\section*{Acoustic sum rule: problem and conventions}

A crystal is treated in a Born--von K\'arm\'an region of $N$ cells with periodic boundary conditions. Atom $\kappa$ of every cell is displaced by the same vector $\mathbf u_\kappa$, which is a displacement pattern of wave vector $\mathbf q=0$. Let $E(\{\mathbf u\})$ be the Kohn--Sham ground-state energy of the region at fixed nuclei, including the interaction of the ions. The force constants at $\mathbf q=0$ are
\begin{equation}
C_{\kappa a,\kappa' b}(0)=\frac1N\,\frac{\partial^2E}{\partial u_{\kappa a}\,\partial u_{\kappa' b}}\bigg|_{\mathbf u=0},\qquad a,b\in\{x,y,z\}.
\label{eq:C}
\end{equation}
The task is to prove, by two methods,
\begin{equation}
\sum_{\kappa'}C_{\kappa a,\kappa' b}(0)=0 ,
\label{eq:asr}
\end{equation}
to state what each proof assumes, and to find how a violation changes the acoustic frequencies.

\textbf{Conventions.} The crystal is a spin-unpolarised insulator, and $v$ runs over all occupied Bloch orbitals of the region, so that $n=2\sum_v|\psi_v|^2$. The ionic potential is local and smooth,
\begin{equation}
V_{\rm ion}(\mathbf r)=\sum_\kappa V_\kappa(\mathbf r-\mathbf u_\kappa),
\end{equation}
where $V_\kappa$ is the lattice-periodic potential of the whole sublattice $\kappa$. The energy functional is
\begin{equation}
\mathcal E[\{\psi\};\mathbf u]=T_s[\{\psi\}]+\int V_{\rm ion}\,n\,d^3r+E_{\rm Hxc}[n]+E_{\rm II}(\{\mathbf u\}).
\label{eq:E}
\end{equation}
The cell is neutral, and the zero Fourier component is left out of each electrostatic potential. The Hartree and exchange-correlation energy $E_{\rm Hxc}$ does not change when the density is shifted rigidly, and the ion-ion energy $E_{\rm II}$ depends on differences $\mathbf u_\kappa-\mathbf u_{\kappa'}$. Integrals extend over the region, $\partial_a$ is the derivative with respect to $r_a$, and $\delta$ with two indices is the Kronecker symbol.

\section*{(a) First derivation: linear response to a rigid shift [8 marks]}

\textbf{Step 1: the three terms.} At the minimum, $\mathcal E$ is stationary in the orbitals. The Hellmann--Feynman theorem therefore gives
\begin{equation}
\frac{\partial E}{\partial u_{\kappa a}}=-\int n(\mathbf r)\,(\partial_aV_\kappa)(\mathbf r-\mathbf u_\kappa)\,d^3r+\frac{\partial E_{\rm II}}{\partial u_{\kappa a}} .
\end{equation}
A second derivative, taken at $\mathbf u=0$, acts on the density, on the potential and on the ionic energy:
\begin{equation}
N\,C_{\kappa a,\kappa' b}(0)=-\int\frac{\partial n}{\partial u_{\kappa' b}}\,\partial_aV_\kappa\,d^3r
+\delta_{\kappa\kappa'}\int n\,\partial_a\partial_bV_\kappa\,d^3r
+\frac{\partial^2E_{\rm II}}{\partial u_{\kappa a}\partial u_{\kappa' b}} .
\label{eq:three}
\end{equation}
These are the response, frozen-density and ionic terms.

\textbf{Step 2: the equation for the summed response.} The sum over $\kappa'$ requires the response to a shift of all atoms together. Write $\psi_v^{b}$ and $n^{b}$ for the first-order changes summed over $\kappa'$, with $\psi_v^b$ chosen in the space of empty orbitals, whose projector is $P_c$. With $H=-\frac12(\hbar^2/m)\nabla^2+V_{\rm KS}$ and $V_{\rm KS}=V_{\rm ion}+V_{\rm Hxc}$, they obey
\begin{equation}
(H-\varepsilon_v)\psi_v^{b}=-P_c\,V^{b}\psi_v,\qquad
V^{b}=-\partial_bV_{\rm ion}+\int f_{\rm Hxc}(\mathbf r,\mathbf r')\,n^{b}(\mathbf r')\,d^3r',
\label{eq:stern}
\end{equation}
\begin{equation}
n^{b}={\rm Re}\Bigl(4\sum_v\psi_v^*\psi_v^{b}\Bigr).
\label{eq:n1}
\end{equation}
Here $f_{\rm Hxc}$ is the functional derivative of $V_{\rm Hxc}$ with respect to the density.

\textbf{Step 3: its solution.} Insert the trial density $n^b=-\partial_bn$. Because $E_{\rm Hxc}$ is invariant under shifts, a shifted density produces the shifted potential. The first-order part of this statement is
\begin{equation}
\int f_{\rm Hxc}(\mathbf r,\mathbf r')\,\partial'_bn(\mathbf r')\,d^3r'=\partial_bV_{\rm Hxc}(\mathbf r),
\end{equation}
and hence $V^b=-\partial_bV_{\rm KS}$. The derivative commutes with the kinetic energy, so
\begin{equation}
[H,\partial_b]=-(\partial_bV_{\rm KS}),\qquad
(H-\varepsilon_v)\,\partial_b\psi_v=[H,\partial_b]\psi_v=-(\partial_bV_{\rm KS})\psi_v .
\label{eq:comm}
\end{equation}
Apply $-P_c$, which commutes with $H$. The right-hand side becomes $P_c(\partial_bV_{\rm KS})\psi_v=-P_cV^b\psi_v$, as equation (\ref{eq:stern}) demands. Since the gap makes $H-\varepsilon_v$ invertible on the empty orbitals,
\begin{equation}
\psi_v^{b}=-P_c\,\partial_b\psi_v .
\label{eq:psi1}
\end{equation}

\textbf{Step 4: self-consistency.} The density that belongs to equation (\ref{eq:psi1}) must equal the trial density. With $P_c=1-\sum_{w}|\psi_w\rangle\langle\psi_w|$, where $w$ runs over the occupied orbitals,
\begin{equation}
n^b={\rm Re}\Bigl(-4\sum_v\psi_v^*\partial_b\psi_v+4\sum_{v,w}\psi_v^*\psi_w D_{wv}\Bigr),\qquad D_{wv}=\langle\psi_w|\partial_b\psi_v\rangle .
\end{equation}
Integration by parts gives $D_{wv}=-D_{vw}^*$. Complex conjugation followed by exchange of $v$ and $w$ thus reverses the sign of the double sum, which is therefore imaginary and does not contribute. The real part of the first term is $-2\sum_v\partial_b|\psi_v|^2$, so $n^b=-\partial_bn$. The trial density solves the linear self-consistent problem, and it is the response if that problem has a unique solution.

\textbf{Step 5: the sum.} The response term of equation (\ref{eq:three}), summed over $\kappa'$, is
\begin{equation}
-\int n^b\,\partial_aV_\kappa\,d^3r=\int(\partial_bn)(\partial_aV_\kappa)\,d^3r=-\int n\,\partial_a\partial_bV_\kappa\,d^3r .
\end{equation}
The boundary terms vanish by periodicity. This cancels the summed frozen term. The ionic term vanishes by itself, because $E_{\rm II}$ does not change when all $\mathbf u_{\kappa'}$ grow by one common vector. Equation (\ref{eq:asr}) follows.

\textbf{Harmonic-well atom.} Take one electron per cell in one dimension, without interaction with other electrons, and let the ions of its cell bind it by
\begin{equation}
V(x)=\sum_\kappa\frac{k_\kappa}{2}(x-u_\kappa)^2,\qquad \sum_\kappa k_\kappa=m\omega_0^2 .
\label{eq:well}
\end{equation}
A single ion with $k=m\omega_0^2$ is the harmonic-well atom. At $u=0$ the states $|j\rangle$ have energies $E_j$, and $x_{j0}=\langle j|x|0\rangle$. The perturbation is $\partial V/\partial u_\kappa=-k_\kappa x$. The frozen term is $k_\kappa\delta_{\kappa\kappa'}$, and first-order perturbation theory gives the response term
\begin{equation}
-2k_\kappa k_{\kappa'}\sum_{j>0}\frac{|x_{j0}|^2}{E_j-E_0}
=-\frac{k_\kappa k_{\kappa'}}{m\omega_0^2}\sum_{j>0}f_j,\qquad
f_j=\frac{2(E_j-E_0)}{\hbar^2/m}|x_{j0}|^2 .
\end{equation}
The second form holds because $x_{j0}$ is non-zero for $j=1$ alone, where $E_1-E_0=\hbar\omega_0$. The row sum is
\begin{equation}
\sum_{\kappa'}C_{\kappa\kappa'}=k_\kappa\Bigl(1-\sum_{j>0}f_j\Bigr).
\label{eq:row}
\end{equation}
The Thomas--Reiche--Kuhn (TRK) sum rule follows from the double commutator,
\begin{equation}
\sum_{j>0}(E_j-E_0)|x_{j0}|^2=\frac12\langle0|[x,[H,x]]|0\rangle=\frac12\,\frac{\hbar^2}{m},
\end{equation}
so $\sum_jf_j=1$ and the row sum is zero. In this well the acoustic sum rule is the TRK sum rule.

\section*{(b) Second derivation: invariance of the minimum energy [5 marks]}

This proof uses no response equation. For a vector $\mathbf t$ define shifted orbitals $(U_{\mathbf t}\psi)(\mathbf r)=\psi(\mathbf r-\mathbf t)$. The map $U_{\mathbf t}$ keeps periodicity and orthonormality, and its inverse is $U_{-\mathbf t}$. It therefore maps the set of admissible trial orbitals onto itself.

Shift the orbitals and all atoms by the same $\mathbf t$, and examine equation (\ref{eq:E}) term by term. The kinetic energy is unchanged because derivatives commute with shifts. In the ionic potential energy the substitution $\mathbf r\to\mathbf r+\mathbf t$ gives
\begin{equation}
\int V_\kappa(\mathbf r-\mathbf u_\kappa-\mathbf t)\,n(\mathbf r-\mathbf t)\,d^3r=\int V_\kappa(\mathbf r-\mathbf u_\kappa)\,n(\mathbf r)\,d^3r .
\end{equation}
The terms $E_{\rm Hxc}$ and $E_{\rm II}$ are unchanged by their stated invariance. Hence
\begin{equation}
\mathcal E[\{U_{\mathbf t}\psi\};\{\mathbf u+\mathbf t\}]=\mathcal E[\{\psi\};\{\mathbf u\}] .
\end{equation}
Take the minimum over the orbitals on both sides. As $U_{\mathbf t}$ maps the trial set onto itself, the two minima agree:
\begin{equation}
E(\{\mathbf u_\kappa+\mathbf t\})=E(\{\mathbf u_\kappa\})\qquad\mbox{for all }\mathbf t\mbox{ and all }\{\mathbf u_\kappa\}.
\label{eq:inv}
\end{equation}
The derivative with respect to $t_b$ at $\mathbf t=0$ is
\begin{equation}
\sum_{\kappa'}\frac{\partial E}{\partial u_{\kappa' b}}=0 .
\end{equation}
This holds for every set $\{\mathbf u_\kappa\}$, so it may be differentiated again, now with respect to $u_{\kappa a}$:
\begin{equation}
\sum_{\kappa'}\frac{\partial^2E}{\partial u_{\kappa a}\partial u_{\kappa' b}}=0 .
\end{equation}
Division by $N$ at $\mathbf u=0$ gives equation (\ref{eq:asr}).

\textbf{Harmonic-well atom.} With $X=\sum_\kappa k_\kappa u_\kappa/(m\omega_0^2)$, completing the square in equation (\ref{eq:well}) gives
\begin{equation}
V(x)=\frac{m\omega_0^2}{2}(x-X)^2+\frac12\sum_\kappa k_\kappa(u_\kappa-X)^2 ,
\end{equation}
\begin{equation}
E=\frac{\hbar\omega_0}{2}+\frac12\sum_\kappa k_\kappa u_\kappa^2-\frac{m\omega_0^2}{2}X^2,\qquad
C_{\kappa\kappa'}=k_\kappa\delta_{\kappa\kappa'}-\frac{k_\kappa k_{\kappa'}}{m\omega_0^2}.
\end{equation}
The row sum is $k_\kappa-k_\kappa=0$. The matrix agrees with the one found in part (a), although no excited state was used here. For a single ion $X=u$, and the energy is $\hbar\omega_0/2$ wherever the ion stands.

\section*{(c) What each route assumes [3 marks]}

\textbf{Both routes} assume that $E_{\rm Hxc}$ and $E_{\rm II}$ are invariant under a rigid shift. Neither assumes that the forces on the atoms vanish at $\mathbf u=0$.

\textbf{The first route} further assumes:
\begin{itemize}
\item a local ionic potential smooth enough for two derivatives and for integration by parts;
\item energies stationary in the orbitals, with a basis that does not move with the atoms, as the Hellmann--Feynman step requires;
\item a gap between occupied and empty orbitals, and a unique solution of the self-consistent linear problem;
\item a response space that contains the functions $P_c\partial_b\psi_v$.
\end{itemize}
In return it shows which terms cancel: response against frozen density, with the ionic term zero separately.

\textbf{The second route} further assumes:
\begin{itemize}
\item a minimum of $\mathcal E$ for each set of displacements;
\item a set of trial orbitals that is mapped onto itself by every shift;
\item a minimum energy that is twice differentiable in the displacements.
\end{itemize}
It gives the sum of the three terms without their separate values.

\section*{(d) Effect of a violation [9 marks]}

\textbf{Frequency at $\mathbf q=0$.} Let a calculation yield $C=C^0+\Delta C$, where both parts are symmetric and $C^0$ obeys equation (\ref{eq:asr}). With masses $M_\kappa$ and $M_{\rm cell}=\sum_\kappa M_\kappa$, the dynamical matrix is $C_{\kappa a,\kappa'b}/\sqrt{M_\kappa M_{\kappa'}}$. For $C^0$ it has three orthonormal null vectors,
\begin{equation}
e^{(a)}_{\kappa b}=\delta_{ab}\sqrt{M_\kappa/M_{\rm cell}} .
\end{equation}
Let all its other eigenvalues be non-zero. Degenerate perturbation theory to first order in $\Delta C$ then gives the three acoustic values of $\omega^2$ as the eigenvalues of
\begin{equation}
\frac{S_{ab}}{M_{\rm cell}},\qquad S_{ab}=\sum_{\kappa\kappa'}\Delta C_{\kappa a,\kappa' b}.
\end{equation}
The masses cancel against the components of $e^{(a)}$, and the double sum over atoms remains. The violation per cell, $\delta$, is thus the sum over both atomic indices. If $S_{ab}=\delta\,\delta_{ab}$, then $\omega^2(0)=\delta/M_{\rm cell}$.

\textbf{Dependence on $q$ in a chain of harmonic-well atoms.} Put one such atom of mass $M$ in each cell of a chain with spacing $d$, and let springs of constant $K$ between neighbouring ions supply the ionic term. Suppose that the response calculation yields a fraction $F$ of the exact response term $-m\omega_0^2$. The frozen and response terms of each atom add to
\begin{equation}
\delta=m\omega_0^2(1-F),
\end{equation}
and the springs contribute $K(2-2\cos qd)$. The chain therefore has
\begin{equation}
M\omega^2(q)=K\Bigl(2\sin\frac{qd}{2}\Bigr)^2+\delta .
\label{eq:chain}
\end{equation}
To leading order in $qd$ this becomes
\begin{equation}
\omega^2=c^2q^2+\frac{\delta}{M},\qquad c=d\sqrt{K/M}.
\end{equation}
The violation term exceeds the elastic term in magnitude for
\begin{equation}
q<q^*=\frac1c\sqrt{\frac{|\delta|}{M}} .
\label{eq:qstar}
\end{equation}
For $\delta>0$ the acoustic branch starts at a finite frequency. For $\delta<0$ the same range has $\omega^2<0$, a false instability.

\textbf{A source of the violation.} Let the response space of each atom hold one function, $\varphi=\sqrt{1-s}\,|1\rangle+\sqrt s\,|3\rangle$, instead of the required $|1\rangle$. For a shift of the ion the perturbation is $V^1=-m\omega_0^2x$. The first-order equation projected on $\varphi$ has the solution $\alpha\varphi$ with
\begin{equation}
\alpha=-\frac{\langle\varphi|V^1|0\rangle}{\langle\varphi|H-E_0|\varphi\rangle},\qquad
\langle\varphi|H-E_0|\varphi\rangle=\hbar\omega_0(1+2s).
\end{equation}
Since $x_{30}=0$ and $x_{10}^2=\frac12\hbar/(m\omega_0)$, the response term is
\begin{equation}
2\alpha\langle0|V^1|\varphi\rangle=-m\omega_0^2\,\frac{1-s}{1+2s},\qquad
F=\frac{1-s}{1+2s},\qquad
\delta=m\omega_0^2\,\frac{3s}{1+2s}.
\end{equation}

\textbf{Numbers for the model.} The assumed parameters are $\hbar\omega_0=$ 10 eV, $s=$ 0.0005, $M=$ 28 amu, $K=$ 50 N/m and $d=$ 0.25 nm. The results belong to this model chain.
\begin{itemize}
\item The frozen term is $m\omega_0^2=$ 210 N/m, and the violation is $\delta=$ 0.315 N/m.
\item The false energy at $q=0$ is $\hbar\sqrt{\delta/M}=$ 1.71 meV.
\item The sound velocity is $c=$ 8200 m/s, and equation (\ref{eq:qstar}) gives $q^*=$ 0.3175 nm$^{-1}$.
\item Equating the two terms of equation (\ref{eq:chain}) without the expansion gives 0.3176 nm$^{-1}$.
\end{itemize}
At $q=q^*$ the long-wavelength formula yields $\omega=\sqrt2\,cq^*$, where the sum rule would give $cq^*$. With $s=0$ the response space contains $|1\rangle$, so that $F=1$ and $\delta=0$, and $\omega=cq$ is recovered as $qd\to0$.

The three acoustic branches start apart at $q=0$ and approach one another beyond $q^*$. They follow from equation (\ref{eq:chain}) with $M=$ 28 amu, $K=$ 50 N/m and $d=$ 0.25 nm, for $\delta=0$ and for violations of either sign with $|\delta|=$ 0.315 N/m. Where $\omega^2<0$, the imaginary frequency is drawn as $-\hbar|\omega|$, so the false instability for $\delta<0$ is the part of that curve below zero.

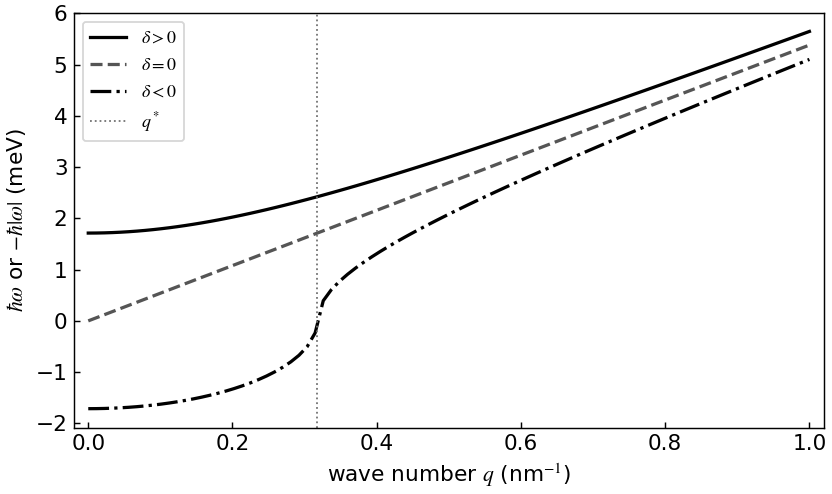

